## Dose on a tilted wafer under a scan from a common pivot

An ion beam of vanishing width is deflected in two directions at one pivot point $O$. Beyond $O$ the ions travel in straight lines. The undeflected beam defines the $z$ axis, and the reference plane is the plane $z=L$, with coordinates $X$ and $Y$. The scan is programmed so that this plane, when nothing stands in front of it, receives a uniform dose $D_0$. Dose means the number of arriving ions per unit area of the surface that receives them.

The centre of a flat wafer lies on the axis at $z=L$. The wafer is tilted by an angle $\theta$ about the $Y$ direction, with $0\le\theta<\pi/2$. On its surface, $s$ is measured from the centre up the tilt, towards the source, and $t$ is measured along the tilt axis. A wafer point then has the position

$$
(x,y,z)=(s\cos\theta,\; t,\; L-s\sin\theta).
$$

The wafer has radius $R$, and $R\sin\theta<L$, so that all of it lies beyond the pivot. Two dimensionless quantities recur:

$$
u=\frac{s\sin\theta}{L},\qquad k=\frac{R\sin\theta}{L},\qquad |u|\le k<1 .
$$

### Problem 1: The reference dose from the charge

A constant current $I$ of singly charged ions is scanned for a time $T$ over a rectangle of area $A$ in the reference plane. All of the current reaches the rectangle, and equal areas receive equal charge. Find $D_0$. Then find the dose on another plane normal to the axis, at distance $h$ from the pivot.

**Solution.** The charge delivered is $IT$. Each ion carries the elementary charge $e$, so $IT/e$ ions arrive, spread evenly over $A$:

$$
D_0=\frac{IT}{eA}.
$$

A ray through $O$ that meets the plane $z=h$ at $(x,y)$ meets the reference plane at

$$
X=\frac{L}{h}\,x,\qquad Y=\frac{L}{h}\,y .
$$

The ions that cross $dx\,dy$ are those that would cross $dX\,dY=(L/h)^2dx\,dy$. Hence

$$
D_{\perp}(h)=D_0\left(\frac{L}{h}\right)^2 .
$$

The dose on each normal plane is uniform within the scanned region, and it falls as the inverse square of the plane's distance from the pivot. The distance that enters is $h$, measured along the axis, and not the length of the individual ray.

### Problem 2: Where a wafer point appears on the reference plane

Find the point $(X,Y)$ of the reference plane that lies on the same ray as the wafer point $(s,t)$. Invert the relation.

**Solution.** All points of a ray through $O$ have the same ratios $x/z$ and $y/z$. Setting $X/L=x/z$ and $Y/L=y/z$ gives

$$
X=\frac{L\,s\cos\theta}{L-s\sin\theta}=\frac{s\cos\theta}{1-u},\qquad
Y=\frac{L\,t}{L-s\sin\theta}=\frac{t}{1-u}.
$$

For the inverse, multiply the first relation by its denominator and collect the terms in $s$:

$$
s=\frac{LX}{L\cos\theta+X\sin\theta}.
$$

It follows that

$$
1-u=\frac{L\cos\theta}{L\cos\theta+X\sin\theta},\qquad
t=(1-u)\,Y=\frac{L\,Y\cos\theta}{L\cos\theta+X\sin\theta}.
$$

Each wafer point therefore corresponds to one point of the reference plane, and different wafer points correspond to different points there. No ray reaches the wafer twice, so ions can be counted on either surface.

### Problem 3: The dose on the tilted wafer

Use this correspondence to find the dose $D(s,t)$ on the wafer.

**Solution.** The ions that land on the wafer element $ds\,dt$ are those that would have landed on its image in the reference plane. Their number is $D_0$ times the area of that image, so

$$
D(s,t)=D_0\left|\frac{\partial(X,Y)}{\partial(s,t)}\right|.
$$

The derivatives needed are

$$
\frac{\partial X}{\partial s}
=L\cos\theta\,\frac{(L-s\sin\theta)+s\sin\theta}{(L-s\sin\theta)^2}
=\frac{\cos\theta}{(1-u)^2},
$$

$$
\frac{\partial X}{\partial t}=0,\qquad
\frac{\partial Y}{\partial t}=\frac{1}{1-u}.
$$

Because $\partial X/\partial t$ vanishes, the derivative $\partial Y/\partial s$ drops out of the determinant. The product of the two remaining derivatives is positive, and

$$
\boxed{D(s)=\frac{D_0\cos\theta}{\left(1-\dfrac{s\sin\theta}{L}\right)^3}}
$$

The dose does not depend on $t$. Lines of equal dose are straight and parallel to the tilt axis. For $\theta>0$ the dose rises towards the edge nearer the source. At fixed $s$ and $\theta$, the limit $L\to\infty$ gives the uniform dose $D_0\cos\theta$ of a parallel beam.

### Problem 4: The same dose from solid angle and incidence

Find the local angle of incidence $i$, measured from the wafer normal. Then derive the dose again from the number of ions per unit solid angle.

**Solution.** The unit normal on the side of the wafer away from the source is $\mathbf n=(\sin\theta,0,\cos\theta)$. The vector from the pivot to the wafer point is $\mathbf r=(s\cos\theta,t,L-s\sin\theta)$. Their scalar product is

$$
\mathbf r\cdot\mathbf n=s\sin\theta\cos\theta+L\cos\theta-s\sin\theta\cos\theta=L\cos\theta .
$$

This is the distance from the pivot to the plane of the wafer, and it is the same for all wafer points. Therefore

$$
\cos i=\frac{L\cos\theta}{r},\qquad
r=\sqrt{L^2-2Ls\sin\theta+s^2+t^2}.
$$

Let $\rho=\sqrt{L^2+X^2+Y^2}$ be the distance from the pivot to the corresponding point of the reference plane. The ray meets that plane at an angle to its normal whose cosine is $L/\rho$. An element $dA$ of the plane thus fills the solid angle $d\Omega=L\,dA/\rho^3$, and the number of ions per unit solid angle is

$$
\frac{dN}{d\Omega}=\frac{D_0\,\rho^3}{L}.
$$

A wafer element $dS$ on the same ray fills the solid angle $\cos i\,dS/r^2$. Its dose is

$$
D=\frac{D_0\rho^3}{L}\,\frac{\cos i}{r^2}
=D_0\cos\theta\left(\frac{\rho}{r}\right)^3 .
$$

Both points lie on one ray, so their distances from $O$ are in the ratio of their $z$ coordinates:

$$
\frac{\rho}{r}=\frac{L}{L-s\sin\theta}=\frac{1}{1-u}.
$$

This reproduces the boxed result. Two of the three powers of $\rho/r$ come from the spreading of the rays, and the third comes from the local incidence.

### Problem 5: The gradient and the difference between the edges

Find the relative dose gradient at the wafer centre and separate its contributions. Then find the dose difference and the dose ratio between the two ends of the diameter that runs up the tilt.

**Solution.** Differentiating the logarithm of the dose gives

$$
\frac{1}{D}\frac{dD}{ds}=\frac{3\sin\theta}{L-s\sin\theta},
\qquad
G\equiv\left.\frac{1}{D}\frac{dD}{ds}\right|_{s=0}=\frac{3\sin\theta}{L}.
$$

To separate the contributions, compare the wafer with a normal plane through the same point, at $h=L-s\sin\theta$. By Problem 1 that plane receives $D_0/(1-u)^2$, and the remaining factor is

$$
\frac{D}{D_\perp}=\frac{\cos\theta}{1-u}.
$$

The normal-plane dose contributes $2\sin\theta/L$ to $G$. The remaining factor contributes $\sin\theta/L$, because the rays turn relative to the wafer as $s$ changes. A calculation that combines the inverse square in $h$ with a fixed factor $\cos\theta$ therefore misses one third of the gradient.

At the edges $s=\pm R$ the doses are $D_\pm=D_0\cos\theta/(1\mp k)^3$. With the centre dose $D_c=D_0\cos\theta$,

$$
\frac{D_+-D_-}{D_c}
=\frac{(1+k)^3-(1-k)^3}{(1-k^2)^3}
=\frac{6k+2k^3}{(1-k^2)^3},
\qquad
\frac{D_+}{D_-}=\left(\frac{1+k}{1-k}\right)^3 .
$$

The gradient rule $2RG=6k$ is the first-order term of the difference. For $k>0$ the full difference is larger than this term, since the numerator exceeds $6k$ and the denominator is below one.

### Problem 6: The mean dose and the spread over the wafer

Find the mean dose over the circular wafer without integrating $D(s)$. Find also the relative root-mean-square deviation to first order in $k$.

**Solution.** The total number of ions on the wafer is $D_0$ times the area of the wafer's image in the reference plane. The image follows from $s^2+t^2\le R^2$ and the inverse relations of Problem 2:

$$
L^2X^2+L^2\cos^2\theta\,Y^2\le R^2(L\cos\theta+X\sin\theta)^2 .
$$

Divide by $L^2$ and collect the terms in $X$:

$$
(1-k^2)X^2-\frac{2R^2\sin\theta\cos\theta}{L}X+\cos^2\theta\,Y^2\le R^2\cos^2\theta .
$$

Completing the square gives

$$
(1-k^2)(X-X_0)^2+\cos^2\theta\,Y^2\le\frac{R^2\cos^2\theta}{1-k^2},
\qquad
X_0=\frac{R^2\sin\theta\cos\theta}{L(1-k^2)} .
$$

The image is an ellipse centred at $(X_0,0)$, with semi-axes

$$
a=\frac{R\cos\theta}{1-k^2},\qquad b=\frac{R}{\sqrt{1-k^2}} .
$$

Its area is $\pi ab$. Dividing the number of ions $\pi abD_0$ by the wafer area $\pi R^2$ yields

$$
\overline D=\frac{D_0\cos\theta}{(1-k^2)^{3/2}} .
$$

The mean differs from the centre dose in second order in $k$, since the linear part of the profile averages to zero over the disc.

For the spread, write $s=R\xi$. To first order in $k$, the relative deviation is $D/D_c-1=3k\xi$. The mean of $\xi^2$ over the disc is

$$
\overline{\xi^2}=\frac{2}{\pi}\int_{-1}^{1}\xi^2\sqrt{1-\xi^2}\,d\xi=\frac14 .
$$

The relative root-mean-square deviation is therefore

$$
\frac{\sigma_D}{\overline D}=\frac{3k}{2}
$$

to first order in $k$.

### Problem 7: Two equal parts with half a turn between them

The implant is split into two parts, each with reference dose $D_0/2$. Between them the wafer is turned by half a turn about its own normal, while the tilt of its plane stays fixed. Find the summed dose.

**Solution.** A wafer point at $s$ during the first part is at $-s$ during the second. The summed dose is

$$
D_{2}(s)=\frac{D_0\cos\theta}{2}\left[\frac{1}{(1-u)^3}+\frac{1}{(1+u)^3}\right]
=D_0\cos\theta\,\frac{1+3u^2}{(1-u^2)^3}.
$$

The linear term has cancelled. The numerator grows with $u^2$ and the denominator shrinks, so for $\theta>0$ the dose is lowest on the line $s=0$ and highest at the two ends $s=\pm R$. The relative excess there is

$$
\frac{D_2(R)}{D_2(0)}-1=\frac{1+3k^2}{(1-k^2)^3}-1=6k^2+O(k^4).
$$

The mean over the wafer remains $\overline D$, because the disc is symmetric under $s\to-s$ and each part contributes half of the former mean.

### Problem 8: A tilted boron implant

A wafer of diameter 100 mm is implanted with B$^+$ at a tilt of 7°. The distance from the pivot to the wafer centre is 1.5 m. The centre dose is to be 10¹⁴ cm$^{-2}$. The scanned area in the reference plane is a square of side 120 mm, centred on the axis with its sides along $X$ and $Y$, and the beam current is 0.1 mA.

1. Find the reference dose and the scan time.
2. Find the dose profile and the incidence angles along the diameter $t=0$.
3. Find the mean dose, the spread, and the effect of a half turn midway through the implant.
4. Find the throw at which the ratio of the two edge doses would be 1.01.

**Solution.**

**Part 1.** The centre dose is $D_0\cos\theta$, so the reference dose must be

$$
D_0=\frac{D_c}{\cos\theta},
$$

which is 1.008 × 10¹⁴ cm$^{-2}$. From Problem 1, the scan time $T=eAD_0/I$ is 23.2 s.

The square must contain the wafer's image. The image reaches furthest along $X$ at $X=R\cos\theta/(1-k)$, which is 49.8 mm, and along $Y$ at $b$, which is 50.0 mm. Both are smaller than half the side of the square, so the whole wafer is scanned.

**Part 2.** The parameter $k=R\sin\theta/L$ is 0.00406. The relative gradient at the centre, $G=3\sin\theta/L$, is 0.244 % per centimetre.

For $t=0$ the incidence angle is $i=\arccos(L\cos\theta/r)$ with $r^2=L^2-2Ls\sin\theta+s^2$. The full expressions give the following values.

| $s$ (mm) | $D/D_c-1$ (%) | $i$ (degrees) |
|---:|---:|---:|
| −50 | -1.209 | 8.89 |
| −25 | -0.607 | 7.95 |
| 0 | 0 | 7 |
| 25 | 0.612 | 6.05 |
| 50 | 1.229 | 5.10 |

The edge nearer the source receives the higher dose at the smaller angle of incidence. The edge-to-edge difference is 2.438 % of the centre dose, and the gradient rule $6k$ gives 2.437 %. The ratio of the edge doses is 1.0247.

**Part 3.** The mean dose exceeds the centre dose by the fraction $(1-k^2)^{-3/2}-1$, which is 0.0025 %. The relative root-mean-square deviation $3k/2$ is 0.609 %.

With a half turn between two equal parts, the dose at the ends of the diameter exceeds the centre dose by 0.0099 %. The centre dose and the total scan time are unchanged, since each part supplies half of $D_0$.

The position $s$ runs along the whole diameter $t=0$ in the figure, which shows the deviation from the centre dose at a tilt of 7° and a throw of 1.5 m. In one orientation the dose rises almost linearly towards the edge nearer the source, and the inverse square with a fixed factor $\cos\theta$ gives too small a slope. With the half turn the profile is flat on this scale.

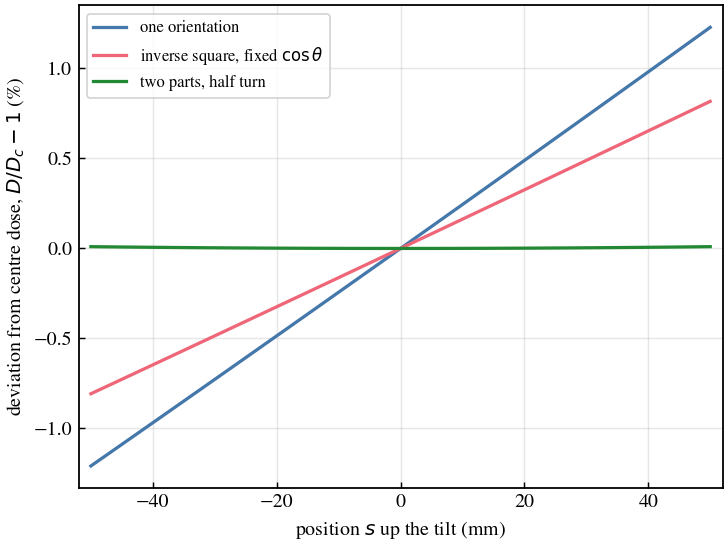

**Part 4.** Let $q$ be the required ratio $D_+/D_-$. Taking the cube root of the edge ratio in Problem 5 and solving for $k$ gives

$$
k=\frac{q^{1/3}-1}{q^{1/3}+1},\qquad
L=R\sin\theta\,\frac{q^{1/3}+1}{q^{1/3}-1}.
$$

For the stated ratio the throw is 3.67 m. At fixed wafer radius and tilt, a longer throw lowers $k$ and brings the ratio closer to one.